\section*{Flow loss by bypass around a laminar heat sink}

\textbf{Problem.} A plate-fin heat sink stands in a duct and leaves an open clearance above its fins. A total volume flow $V$ is forced through the duct. Find the flow $V_s$ that passes between the fins, the limits of the share $V_s/V$ at low and high flow, and the resulting bound on the thermal resistance. Determine how the limits change when viscous friction in the bypass and inertia in the sink are included. Evaluate the results for a narrow-gap LED heat sink in a square test duct of side 60 mm.

\subsection*{1. Premises and notation}

The duct has a square section of side $D$. The base of the sink is flush with the duct floor, and the fins span the full width. They form $N$ identical rectangular channels of gap $s$, height $H$ and length $\ell$. The clearance above the fins, of height $g=D-H$, is the bypass and carries the flow $V_b$. The open areas and mean speeds of the two paths are
\begin{equation}
A_s=NsH,\qquad A_b=Dg,\qquad u_s=\frac{V_s}{A_s},\qquad u_b=\frac{V_b}{A_b}.
\end{equation}
The following five premises define the \emph{basic model}.
\begin{enumerate}
\item[P1.] The air is a Newtonian fluid of constant density $\rho$ and viscosity $\mu$. The flow is steady, the total flow $V>0$ is imposed, and body forces are omitted.
\item[P2.] A cover of vanishing thickness lies on the fin tips, so that no air passes between channels and bypass along the sink. Both streams run downstream: $V_s\ge0$ and $V_b\ge0$.
\item[P3.] Both streams start from the same uniform total pressure $p_0$ upstream. They leave side by side into a common static pressure $p_e$ at the exit plane. The pressure drop of either path is defined as $\Delta p=p_0-p_e$.
\item[P4.] The flow in each channel is laminar and fully developed over the whole length, with no slip at the walls. The whole of $\Delta p$ is spent on wall friction.
\item[P5.] The bypass stream leaves with the uniform speed $u_b$. It loses the total pressure $\zeta\rho u_b^2/2$ on its way, where $\zeta\ge0$ is independent of the flow.
\end{enumerate}

\subsection*{2. The pressure drop of the sink is linear}

Consider one rectangular channel with cross-section $0<y<h$, $-w/2<z<w/2$. In fully developed flow the velocity $u(y,z)$ is axial and does not change along the channel, so the convective acceleration vanishes. The Navier--Stokes equation reduces to
\begin{equation}
\mu\left(\frac{\partial^2u}{\partial y^2}+\frac{\partial^2u}{\partial z^2}\right)=-G,\qquad G=\frac{\Delta p}{\ell},
\label{eq:poisson}
\end{equation}
with $u=0$ on all four walls. A particular solution that vanishes at $y=0$ and $y=h$ is the parabola
\begin{equation}
u_0=\frac{G}{2\mu}\,y(h-y)=\frac{4Gh^2}{\pi^3\mu}\sum_{n\ \mathrm{odd}}\frac{\sin(n\pi y/h)}{n^3},
\label{eq:parabola}
\end{equation}
where the second form is its Fourier sine series and $n$ runs over the positive odd integers.

Each product $\sin(n\pi y/h)\cosh(n\pi z/h)$ satisfies Laplace's equation and vanishes at $y=0$ and $y=h$. Such products can therefore be subtracted from $u_0$ without disturbing \eqref{eq:poisson} or these two wall conditions. Choosing their coefficients to cancel the series \eqref{eq:parabola} term by term at $z=\pm w/2$ gives
\begin{equation}
u=u_0-\frac{4Gh^2}{\pi^3\mu}\sum_{n\ \mathrm{odd}}\frac{\sin(n\pi y/h)}{n^3}\,\frac{\cosh(n\pi z/h)}{\cosh[n\pi w/(2h)]}.
\end{equation}
This field meets all four wall conditions, and by the uniqueness theorem for the Dirichlet problem it is the solution.

The flow $q$ through the channel is the integral of $u$ over the section. The parabola contributes $Gh^3w/(12\mu)$. In the $n$th term the sine integrates to $2h/(n\pi)$, and the ratio of hyperbolic cosines integrates to $[2h/(n\pi)]\tanh[n\pi w/(2h)]$. Collecting the terms,
\begin{equation}
q=\frac{h^3w\,\Delta p}{12\mu\ell}\,\varphi\!\left(\frac hw\right),\qquad
\varphi(\lambda)=1-\frac{192\lambda}{\pi^5}\sum_{n\ \mathrm{odd}}\frac{1}{n^5}\tanh\frac{n\pi}{2\lambda}.
\label{eq:q}
\end{equation}

The $N$ channels of the sink have $h=s$ and $w=H$ and share the same $\Delta p$, so $V_s=Nq$. Hence
\begin{equation}
\Delta p=aV_s,\qquad a=\frac{12\mu\ell}{Ns^3H\,\varphi(s/H)}.
\label{eq:a}
\end{equation}
The sum in \eqref{eq:q} is bounded, so $\varphi\to1$ as $s/H\to0$. For narrow gaps at fixed $N$, $H$ and $\ell$, the resistance $a$ thus grows as $s^{-3}$.

\subsection*{3. The pressure drop of the bypass is quadratic}

At the exit plane the total pressure of the bypass stream is $p_e+\rho u_b^2/2$. By Bernoulli's equation with the loss stated in P5,
\begin{equation}
p_0=p_e+\tfrac12\rho u_b^2+\zeta\,\tfrac12\rho u_b^2 .
\end{equation}
Put $K=1+\zeta$ and insert $u_b=V_b/A_b$. Then
\begin{equation}
\Delta p=bV_b^2,\qquad b=\frac{K}{2}\,\frac{\rho}{A_b^2}.
\label{eq:b}
\end{equation}
The coefficient $b$ is positive even for $\zeta=0$, because the pressure drop has to supply the kinetic energy of the emerging stream.

\subsection*{4. Division of the flow}

Conservation of mass at constant density gives $V=V_s+V_b$. By P3 the drops \eqref{eq:a} and \eqref{eq:b} are equal. Eliminating $V_b$ leaves
\begin{equation}
aV_s=b\,(V-V_s)^2,\qquad 0\le V_s\le V.
\label{eq:balance}
\end{equation}
Across this interval the left side rises strictly from zero, while the right side falls strictly to zero. Both are continuous, so there is one solution, and it lies inside the interval.

Expanding the square and dividing by $b$ gives
\begin{equation}
V_s^2-2\left(V+\frac{a}{2b}\right)V_s+V^2=0 .
\end{equation}
Completing the square turns this into
\begin{equation}
\left(V_s-V-\frac{a}{2b}\right)^2=\left(V+\frac{a}{2b}\right)^2-V^2=\frac{aV}{b}+\frac{a^2}{4b^2}.
\end{equation}
The positive square root would make $V_s>V$ and hence $V_b<0$, contrary to P2. The negative root is therefore the required one:
\begin{equation}
\boxed{\,V_s=V+\frac{a}{2b}-\left(\frac{aV}{b}+\frac{a^2}{4b^2}\right)^{1/2}}
\label{eq:main}
\end{equation}
The flow lost to the bypass is the remainder,
\begin{equation}
V_b=\left(\frac{aV}{b}+\frac{a^2}{4b^2}\right)^{1/2}-\frac{a}{2b},
\end{equation}
and the pressure drop follows from $\Delta p=aV_s$. These results hold under P1--P5.

\subsection*{5. The share of the sink and its limits}

The ratio $a/b$ has the dimension of a volume flow. Define the reduced flow $x$, the share $\sigma$ and an auxiliary quantity $r$ by
\begin{equation}
x=\frac{bV}{a},\qquad \sigma=\frac{V_s}{V},\qquad r=\sqrt{1+4x}.
\end{equation}
Dividing \eqref{eq:main} by $V$ gives $\sigma=1-(r-1)/(2x)$. Since $4x=(r-1)(r+1)$, this becomes
\begin{equation}
\sigma=1-\frac{2}{r+1}=\frac{r-1}{r+1}=\frac{4x}{\left(1+\sqrt{1+4x}\right)^2}.
\label{eq:share}
\end{equation}
Geometry, air properties and total flow thus enter the share through the single number $x$. Dividing \eqref{eq:balance} by $aV$ gives the inverse relation,
\begin{equation}
\sigma=x(1-\sigma)^2,\qquad\text{or}\qquad x=\frac{\sigma}{(1-\sigma)^2}.
\label{eq:inverse}
\end{equation}
The sink receives half of the flow at $x=2$ and three quarters at $x=12$.

\textbf{Monotonicity.} Differentiating \eqref{eq:inverse} gives $dx/d\sigma=(1+\sigma)/(1-\sigma)^3$, so that
\begin{equation}
\frac{d\sigma}{dx}=\frac{(1-\sigma)^3}{1+\sigma}>0 .
\label{eq:slope}
\end{equation}
The share rises with the total flow and with $b$, and it falls as $a$ increases.

\textbf{Low flow.} Because $0<\sigma<1$, equation \eqref{eq:inverse} gives $\sigma<x$. It also gives $\sigma>x(1-2\sigma)$, and inserting $\sigma<x$ on the right yields the lower half of
\begin{equation}
x-2x^2<\sigma<x .
\label{eq:squeeze}
\end{equation}
Both bounds vanish as $x\to0$, and their ratio tends to one. In the basic model, therefore,
\begin{equation}
\sigma\simeq\frac{bV}{a}\to0,\qquad V_s\simeq\frac{bV^2}{a}\qquad(V\to0).
\label{eq:low}
\end{equation}
The cause is seen in the pressure drop per unit flow. For the sink it is the constant $a$, whereas for the bypass it is $bV_b$, which vanishes with the flow. Parallel paths divide the flow in inverse proportion to these quantities, so $V_s/V_b=bV_b/a\to0$.

\textbf{High flow.} For $x\to\infty$ one has $r\simeq2\sqrt x$, and \eqref{eq:share} gives $1-\sigma\simeq x^{-1/2}$. The share tends to one, although the bypass flow itself keeps growing as $V_b\simeq(aV/b)^{1/2}$.

\textbf{Sensitivity.} Equations \eqref{eq:inverse} and \eqref{eq:slope} combine to give $d\ln\sigma/d\ln x=(1-\sigma)/(1+\sigma)$. With $V_s=\sigma V$ and $x=bV/a$ it follows that
\begin{equation}
\frac{\partial\ln V_s}{\partial\ln V}=\frac{2}{1+\sigma},\qquad
\frac{\partial\ln V_s}{\partial\ln b}=-\frac{\partial\ln V_s}{\partial\ln a}=\frac{1-\sigma}{1+\sigma}.
\label{eq:sens}
\end{equation}
The first exponent lies between one and two. A reduction of the total flow therefore reduces the sink flow more than in proportion.

\textbf{Bypass area for a required share.} Suppose that a share $\sigma_0$ is required at given $V$, $a$ and $K$. Equation \eqref{eq:inverse} fixes $b=a\sigma_0/[V(1-\sigma_0)^2]$. Solving \eqref{eq:b} for the area gives
\begin{equation}
A_b=(1-\sigma_0)\left(\frac{K\rho V}{2a\sigma_0}\right)^{1/2}.
\label{eq:area}
\end{equation}
By \eqref{eq:slope}, any smaller area gives a larger share.

\subsection*{6. Bound on the thermal resistance}

Add the following thermal premises. The sink delivers its whole heat load $P$ to the air in the channels, which has the constant specific heat $c_p$. The cover is adiabatic, and axial conduction in the air and viscous heating are omitted. The air enters at $T_{\mathrm{in}}$, and the hottest point of the sink is at $T_{\max}$.

The steady energy balance of the channel stream, with mixed outlet temperature $T_{\mathrm{out}}$, reads
\begin{equation}
P=\rho c_pV_s\,(T_{\mathrm{out}}-T_{\mathrm{in}}).
\end{equation}
Heat passes from hot to cold, so air warmed by the sink cannot leave hotter than $T_{\max}$. The thermal resistance $\theta=(T_{\max}-T_{\mathrm{in}})/P$ then obeys
\begin{equation}
\theta\ge\theta_{\min}=\frac{1}{\rho c_p\sigma V}>\frac{a}{\rho c_p\,bV^2},
\label{eq:theta}
\end{equation}
where the last step uses $\sigma<x$. With the bypass sealed and the same total flow, the bound would be $1/(\rho c_pV)$. The bypass raises it by the factor $1/\sigma$, and at low flow it changes its growth from $V^{-1}$ to $V^{-2}$. Neither the conductivity of the fins nor a heat transfer coefficient appears in \eqref{eq:theta}, so improving them cannot bring $\theta$ below this bound.

\subsection*{7. Viscous bypass friction and sink inertia}

Define an \emph{extended model} by keeping P1--P3 and replacing P4 and P5 with the premise that each path has the sum of a linear and a quadratic drop. Marking its flows with a tilde,
\begin{equation}
\Delta p=a\tilde V_s+d\,\tilde V_s^2=c\,\tilde V_b+b\,\tilde V_b^2 .
\label{eq:ext}
\end{equation}
Take $c$ as the resistance of fully developed laminar flow in the clearance, which is \eqref{eq:q} with $h=g$ and $w=D$. Let $d$ describe the kinetic energy and entry loss of the channel stream through a constant coefficient $K_s$:
\begin{equation}
c=\frac{12\mu\ell}{g^3D\,\varphi(g/D)},\qquad d=\frac{K_s}{2}\,\frac{\rho}{A_s^2}.
\label{eq:cd}
\end{equation}

Substituting $\tilde V_b=V-\tilde V_s$ in \eqref{eq:ext} gives
\begin{equation}
(b-d)\tilde V_s^2-B\tilde V_s+(c+bV)V=0,\qquad B=a+c+2bV .
\end{equation}
The discriminant $S=B^2-4(b-d)(c+bV)V$ simplifies to
\begin{equation}
S=(a+c)^2+4abV+4dV(c+bV)>0 .
\end{equation}
The quadratic is the bypass drop minus the sink drop, so it decreases from a positive value at $\tilde V_s=0$ to a negative value at $\tilde V_s=V$. The required root is thus the one at which the slope $2(b-d)\tilde V_s-B$ equals $-\sqrt S$. Rationalising it and dividing by $V$ gives
\begin{equation}
\tilde\sigma=\frac{\tilde V_s}{V}=\frac{2(c+bV)}{a+c+2bV+\sqrt S}.
\label{eq:extshare}
\end{equation}
This form also covers $b=d$, and it reduces to \eqref{eq:share} for $c=d=0$. Its limits are
\begin{equation}
\lim_{V\to0}\tilde\sigma=\frac{c}{a+c},\qquad
\lim_{V\to\infty}\tilde\sigma=\frac{\sqrt b}{\sqrt b+\sqrt d}.
\label{eq:limits}
\end{equation}
The vanishing share in \eqref{eq:low} is therefore a consequence of the purely quadratic bypass law. For $c>0$ the share tends to a positive constant, which is small when $c\ll a$.

The difference between the two models can be bounded with the flows $V_s$ and $V_b$ of the basic model. Define
\begin{equation}
\epsilon_s=\frac{d\,V_s}{a}=\frac{K_s\,\varphi(s/H)}{48}\,\frac{s}{\ell}\,\mathrm{Re},\qquad
\epsilon_b=\frac{c}{bV_b},
\label{eq:eps}
\end{equation}
where $\mathrm{Re}=2\rho u_ss/\mu$ is the channel Reynolds number based on twice the gap.

If $\tilde V_s<V_s$, then $\tilde V_b>V_b$, and the common drop in \eqref{eq:ext} exceeds $bV_b^2=aV_s$. That drop is at most $a\tilde V_s(1+\epsilon_s)$, so $\tilde V_s>V_s/(1+\epsilon_s)$. If instead $\tilde V_s>V_s$, then $\tilde V_b<V_b$, and the drop is less than $bV_b^2(1+\epsilon_b)=aV_s(1+\epsilon_b)$. It is at least $a\tilde V_s$, so $\tilde V_s<V_s(1+\epsilon_b)$. In either case
\begin{equation}
\frac{\sigma}{1+\epsilon_s}\le\tilde\sigma\le\sigma\,(1+\epsilon_b).
\label{eq:bracket}
\end{equation}
Equation \eqref{eq:main} thus approximates the extended model whenever $\epsilon_s\ll1$ and $\epsilon_b\ll1$. By \eqref{eq:eps}, the first condition is met by long, narrow channels at modest Reynolds number, and the second requires $V_b\gg c/b$. Provided $\epsilon_s\ll1$, the square law $V_s\simeq bV^2/a$ holds in the extended model within the window $c/b\ll V\ll a/b$.

\subsection*{8. Numerical illustration}

The test duct has $D=60$ mm. The mean approach speed is $U=1$ m/s, so that $V=UD^2=3.60$ L/s, where L denotes the litre. The LED delivers $P=10$ W to the sink.

The model sink has the assumed dimensions $N=30$, $s=1$ mm, $H=45$ mm and $\ell=60$ mm. The air has the assumed properties $\rho=1.2$ kg/m$^3$, $\mu=18$ $\mu$Pa\,s and $c_p=1000$ J/(kg\,K). The loss coefficients are assumed to be $K=1$ and $K_s=1.5$. All results below belong to this model.

\textbf{Coefficients.} The clearance is $g=15$ mm. The open areas are $A_s=1350$ mm$^2$ and $A_b=900$ mm$^2$, and the series in \eqref{eq:q} gives $\varphi(s/H)=0.986$. From \eqref{eq:a} and \eqref{eq:b},
\begin{equation}
a=9.74\ \frac{\mathrm{Pa}}{\mathrm{L/s}},\qquad
b=0.741\ \frac{\mathrm{Pa}}{(\mathrm{L/s})^2},\qquad
\frac ab=13.1\ \mathrm{L/s}.
\end{equation}

\textbf{Division of the flow.} The reduced flow is $x=0.274$, and \eqref{eq:main} gives
\begin{equation}
V_s=0.658\ \mathrm{L/s},\qquad V_b=2.94\ \mathrm{L/s},\qquad \sigma=18.3\,\%.
\end{equation}
The channels offer 60\,\% of the open area, yet they carry less than a fifth of the air. The mean speeds are $u_s=0.488$ m/s and $u_b=3.27$ m/s. As a check, $aV_s=6.41$ Pa and $K\rho u_b^2/2=6.41$ Pa agree. By \eqref{eq:sens}, the sink flow varies locally as $V$ to the power 1.69.

\textbf{Temperature.} Equation \eqref{eq:theta} gives $\theta_{\min}=1.27$ K/W. The hottest point of the sink is therefore at least 12.7 K above the inlet air. With the bypass sealed, the same total flow would lower this bound to 2.31 K, at a pressure drop of $aV=35.1$ Pa.

\textbf{Narrowing the bypass.} For a required share $\sigma_0=0.5$, equation \eqref{eq:area} gives an exit area of 333 mm$^2$. A smooth insert that leaves $K$ unchanged must then reduce the bypass exit to a slot 5.55 mm high. The pressure drop rises to 17.5 Pa.

\textbf{Extended model.} With $\varphi(g/D)=0.842$, equation \eqref{eq:cd} gives $c=0.0760$ Pa/(L/s) and $d=0.494$ Pa/(L/s)$^2$. At the operating point $\mathrm{Re}=65.0$, $\epsilon_s=0.033$ and $\epsilon_b=0.035$. The bracket \eqref{eq:bracket} confines $\tilde\sigma$ between 17.7\,\% and 18.9\,\%, and \eqref{eq:extshare} gives 18.3\,\%.

The table lists both shares for the same sink with its full clearance at several approach speeds.

\begin{center}
\begin{tabular}{ccccc}
\hline
$U$ (m/s) & $V$ (L/s) & $x$ & $\sigma$ (\%) & $\tilde\sigma$ (\%)\\
\hline
0.02 & 0.072 & 0.0055 & 0.542 & 1.30\\
0.1 & 0.360 & 0.0274 & 2.60 & 3.31\\
0.5 & 1.80 & 0.137 & 10.9 & 11.3\\
1 & 3.60 & 0.274 & 18.3 & 18.3\\
2 & 7.20 & 0.548 & 28.2 & 27.0\\
\hline
\end{tabular}
\end{center}

In both models the share falls as the flow is reduced. The first row lies below $c/b=0.103$ L/s, and there the extended model gives more than twice the share of the basic model. As $V\to0$, the share of the basic model tends to zero, while that of the extended model tends by \eqref{eq:limits} to $c/(a+c)=0.774\,\%$.

The plot below shows both shares and the low-flow law $\sigma\simeq x$ against the approach speed $U=V/D^2$, for the same sink with its full clearance of 15 mm. The two models lie closest together between the marks $V=c/b$ and $V=a/b$, at $U=0.028$ m/s and $U=3.7$ m/s. At lower flow the basic share follows $x$ downward while viscous friction in the bypass levels the extended share off at $c/(a+c)$, and at higher flow inertia in the sink holds $\tilde\sigma$ below $\sigma$.

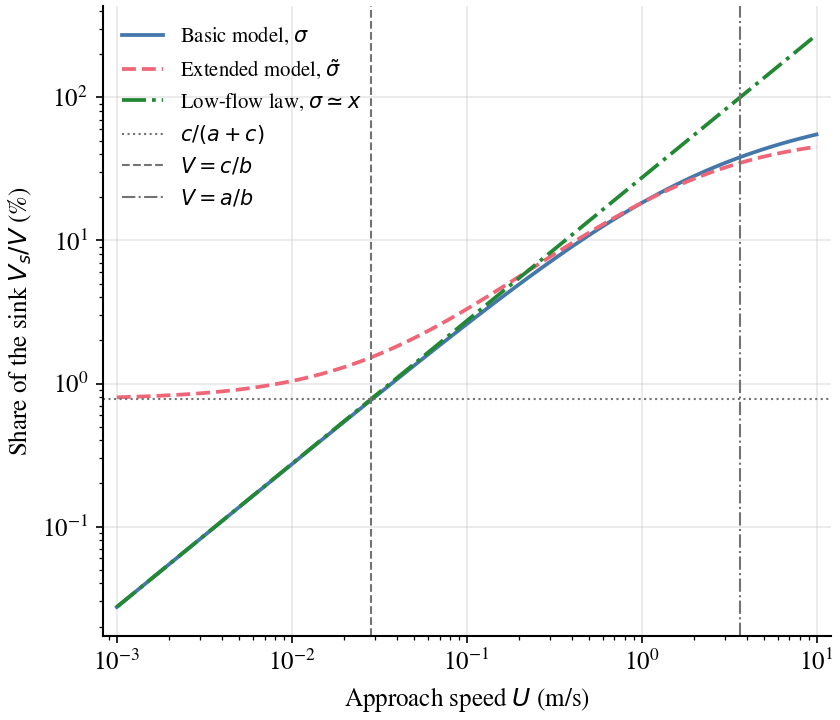

